# Transport energy in an exponential conduction-band tail, inferred from release rates

## Result

Electron energies $E$ are measured from the mobility edge, $E=0$, and are positive above it. Localized tail sites lie at $E<0$ with the density of states

$$g(E)=\frac{N}{kT_0}\,e^{E/kT_0},$$

where $N$ is the total number of tail sites per volume and $kT_0$ is the tail width. Wave functions decay in amplitude as $e^{-r/a}$. An electron starts on a site at energy $E_s$. Among its upward hops, the fastest one ends at the **transport energy**

$$E_t=-3kT_0\,\ln\!\left[\frac{3T_0a}{2T}\left(\frac{4\pi N}{3}\right)^{1/3}\right],$$

which doesn't depend on $E_s$, provided that $E_s<E_t<0$.

The premises are:

- Sites are placed at random in space, independently of their energies, and the target sites are empty.
- The upward rate is $\nu=\nu_0\exp[-2r/a-(E-E_s)/kT]$, with $\nu_0$ and $a$ independent of energy and temperature.
- The hop length $r$ to a target energy $E$ is set to $R(E)$, the radius of a sphere that contains on average one site with energy below $E$. All sites below $E$ are counted, including those below $E_s$.

The largest upward rate, $\nu_{\max}$, has the local activation energy

$$A(T)\equiv-\frac{d\ln\nu_{\max}}{d(1/kT)}=E_t(T)-E_s .$$

With $E_s$ known, readings of $A$ at several temperatures therefore give $E_t(T)$, and from it $T_0$ and the product $Na^3$.

## Problem

The system is a model of the conduction-band tail in hydrogenated amorphous silicon, near 100 K. A hopping calculation places the starting site at $E_s=$ −200 meV and records the local activation energy of the largest upward rate. The data below are made for this exercise and rounded as such data are.

| $T$ (K) | $A$ (meV) |
|---|---|
| 80 | 105.7 |
| 100 | 123.4 |
| 125 | 140.6 |

Each reading of $A$ has an independent standard error $\sigma=$ 0.5 meV, with rounding included. A separate count of sites gives $N=$ 0.100 nm⁻³ with standard error $\sigma_N=$ 0.006 nm⁻³, independent of the readings. The value of $E_s$ is set in the calculation and carries no error.

Find $T_0$ and $a$, with their standard errors.

## Solution in closed form

Number the temperatures $T_1<T_2<T_3$ and write $E_j=A_j+E_s$. The temperatures form a geometric sequence, so one logarithmic step describes them:

$$L=\ln\frac{T_3}{T_2}=\ln\frac{T_2}{T_1}.$$

With the least-squares slope $s$ and mean $\bar E$,

$$s=\frac{E_3-E_1}{2L},\qquad \bar E=\frac{E_1+E_2+E_3}{3},\qquad u=-\frac{\bar E}{s},$$

the parameters are

$$T_0=\frac{s}{3k},\qquad a=\frac{2kT_2}{s}\left(\frac{4\pi N}{3}\right)^{-1/3}e^{u}.$$

To first order in the errors, their relative standard errors are

$$\frac{\sigma_{T_0}}{T_0}=\frac{\sigma}{\sqrt2\,L\,s},\qquad
\left(\frac{\sigma_a}{a}\right)^2=(1+u)^2\left(\frac{\sigma_{T_0}}{T_0}\right)^2+\frac{\sigma^2}{3s^2}+\left(\frac{\sigma_N}{3N}\right)^2 .$$

## Proof of the transport energy

The density of sites below $E$ is

$$\int_{-\infty}^{E}g(E')\,dE'=N e^{E/kT_0}.$$

The condition of one site per sphere, $\frac{4\pi}{3}R^3Ne^{E/kT_0}=1$, gives

$$R(E)=\left(\frac{4\pi N}{3}\right)^{-1/3}e^{-E/3kT_0}.$$

A higher target energy thus shortens the hop but costs more activation. The rate is largest where the exponent

$$S(E)=\frac{2R(E)}{a}+\frac{E-E_s}{kT}$$

is smallest. Since $R'=-R/3kT_0$, its derivatives are

$$S'(E)=-\frac{2R(E)}{3akT_0}+\frac1{kT},\qquad S''(E)=\frac{2R(E)}{9a(kT_0)^2}>0 .$$

Setting $S'=0$ fixes the hop length at the optimum:

$$R(E_t)=\frac{3T_0a}{2T}.$$

Inserting $R(E)$ and taking the logarithm yields the stated $E_t$. The starting energy enters $S$ as an additive constant, so it drops out of $S'$.

Because $S''>0$, this stationary point is the one minimum of $S$. It can be reached by an upward hop within the tail if $E_s<E_t<0$. If $E_t\ge0$, the rate rises all the way to the mobility edge. If $E_s\ge E_t$, the rate falls with target energy from the start. In neither case is there a maximum between $E_s$ and the edge.

## Proof of the activation energy

Let $\beta=1/kT$. The minimum exponent is $S_{\min}(\beta)=S(E_t(\beta),\beta)$, and its total derivative is

$$\frac{dS_{\min}}{d\beta}=\frac{\partial S}{\partial E}\bigg|_{E_t}\frac{dE_t}{d\beta}+\frac{\partial S}{\partial\beta}=0+(E_t-E_s).$$

The first term vanishes because $E_t$ is the stationary point. As $\nu_0$ is constant, $A=dS_{\min}/d\beta=E_t-E_s$.

The local slope must not be replaced by $kT\ln(\nu_0/\nu_{\max})$. At the optimum $2R/a=3T_0/T$, so

$$kT\ln\frac{\nu_0}{\nu_{\max}}=E_t-E_s+3kT_0 ,$$

which exceeds $A$ by $3kT_0$, the contribution of tunnelling.

## Proof of the inversion

Separating the temperature in the logarithm gives a straight line in $\ln T$:

$$E_t(T)=E_t(T_2)+3kT_0\ln\frac{T}{T_2}.$$

The abscissas $x_j=\ln(T_j/T_2)$ are $-L,0,L$. They sum to zero, so least squares gives the intercept $\bar E$ and the slope

$$s=\frac{\sum_j x_jE_j}{\sum_j x_j^2}=\frac{L(E_3-E_1)}{2L^2}.$$

The slope equals $3kT_0$. The intercept is the fitted $E_t(T_2)$, hence

$$u=-\frac{\bar E}{s}=\ln\!\left[\frac{s\,a}{2kT_2}\left(\frac{4\pi N}{3}\right)^{1/3}\right],$$

and solving for $a$ gives the formula above. The readings of $A$ determine $T_0$ and the product $Na^3$. The separate value of $N$ is needed to obtain $a$ itself.

## Evaluation

Adding $E_s$ to the readings gives transport energies of -94.3, -76.6 and -59.4 meV, in order of rising temperature. From these,

- $L=$ 0.2231
- $s=$ 78.20 meV
- $\bar E=$ −76.77 meV
- $u=$ 0.9817

The tail width is $kT_0=$ 26.07 meV, and the parameters are

- $T_0=$ 302.5 K
- $a=$ 0.786 nm

At 100 K the optimal hop has the length $3T_0a/2T=$ 3.57 nm.

**Check of the line.** The model requires $E_2-(E_1+E_3)/2=0$. The readings give 0.25 meV. The standard error of this combination is $\sigma\sqrt{1+\tfrac14+\tfrac14}=\sigma\sqrt{3/2}=$ 0.61 meV, so the departure from a line is smaller than one standard error.

**Check of the conditions.** The fitted $E_t$ reaches the mobility edge at $T_2e^{u}=$ 267 K. It falls to the starting energy at $T_2e^{(E_s-\bar E)/s}=$ 20.7 K. All three temperatures lie between these limits, so $E_s<E_t<0$ holds for each reading.

The fitted transport energy $\bar E+s\ln(T/T_2)$ is compared here with the three readings, plotted as $A+E_s$, and with its two bounds, the mobility edge and the starting energy $E_s=$ −200 meV. The readings lie close to the curve and well between the bounds, which the curve crosses at the two limiting temperatures.

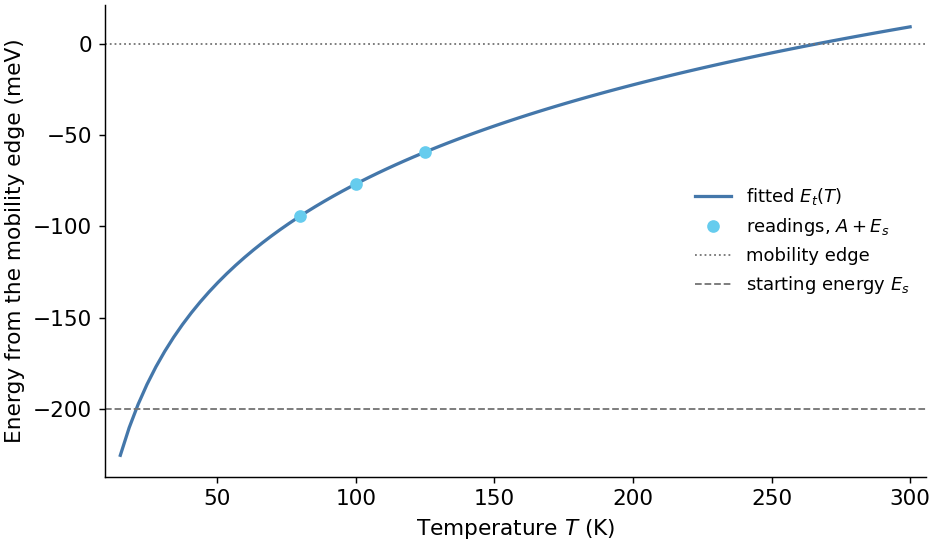

## How the errors carry through

For independent errors of equal size, the fit gives

$$\sigma_s^2=\frac{\sigma^2}{\sum_jx_j^2}=\frac{\sigma^2}{2L^2},\qquad \sigma_{\bar E}^2=\frac{\sigma^2}{3}.$$

The covariance of $s$ and $\bar E$ is proportional to $\sum_jx_j=0$ and vanishes. Since $T_0\propto s$, the relative errors of $T_0$ and $s$ are equal.

For the decay length, take the logarithm,

$$\ln a=\ln(2kT_2)-\ln s-\frac13\ln\frac{4\pi N}{3}-\frac{\bar E}{s},$$

and differentiate, using $\bar E/s=-u$:

$$\delta\ln a=-(1+u)\frac{\delta s}{s}-\frac{\delta\bar E}{s}-\frac{\delta N}{3N}.$$

The three errors are uncorrelated, so their squares add. This proves the formula for $\sigma_a$. The factor $1+u$ has two sources: 1 comes from the prefactor $1/s$, and $u$ comes from the exponential.

| Source | Contribution to $\sigma_a/a$ (%) |
|---|---|
| slope $s$ | 4.0 |
| mean $\bar E$ | 0.37 |
| site density $N$ | 2.0 |

The slope makes the largest contribution. The results with standard errors are

- $T_0=$ 302.5 ± 6.1 K
- $a=$ 0.786 ± 0.035 nm

The two results are not independent, because both contain $s$. Their correlation coefficient is

$$\rho=-(1+u)\,\frac{\sigma_{T_0}/T_0}{\sigma_a/a},$$

here -0.89. A slope that is too steep yields a $T_0$ that is too large and an $a$ that is too small.

**Error in the energy zero.** Suppose the mobility edge is misplaced, so that $E_s$ and all $E_j$ shift by the same $\delta$. The slope, and with it $T_0$, stays unchanged. The decay length is multiplied by $e^{-\delta/s}$ at fixed $N$. For $\delta=$ 2 meV this factor is 0.975. Repeating the readings doesn't reduce this error, since it is common to all of them.

**Wider temperature range.** Doubling $L$ at fixed $T_2$ halves $\sigma_s$. The outer temperatures then become 64 K and 156 K, which still lie between the two limits found above. With the same $\sigma$, $\sigma_N$ and fitted parameters, $\sigma_a/a$ falls from 4.5 % to 2.9 %.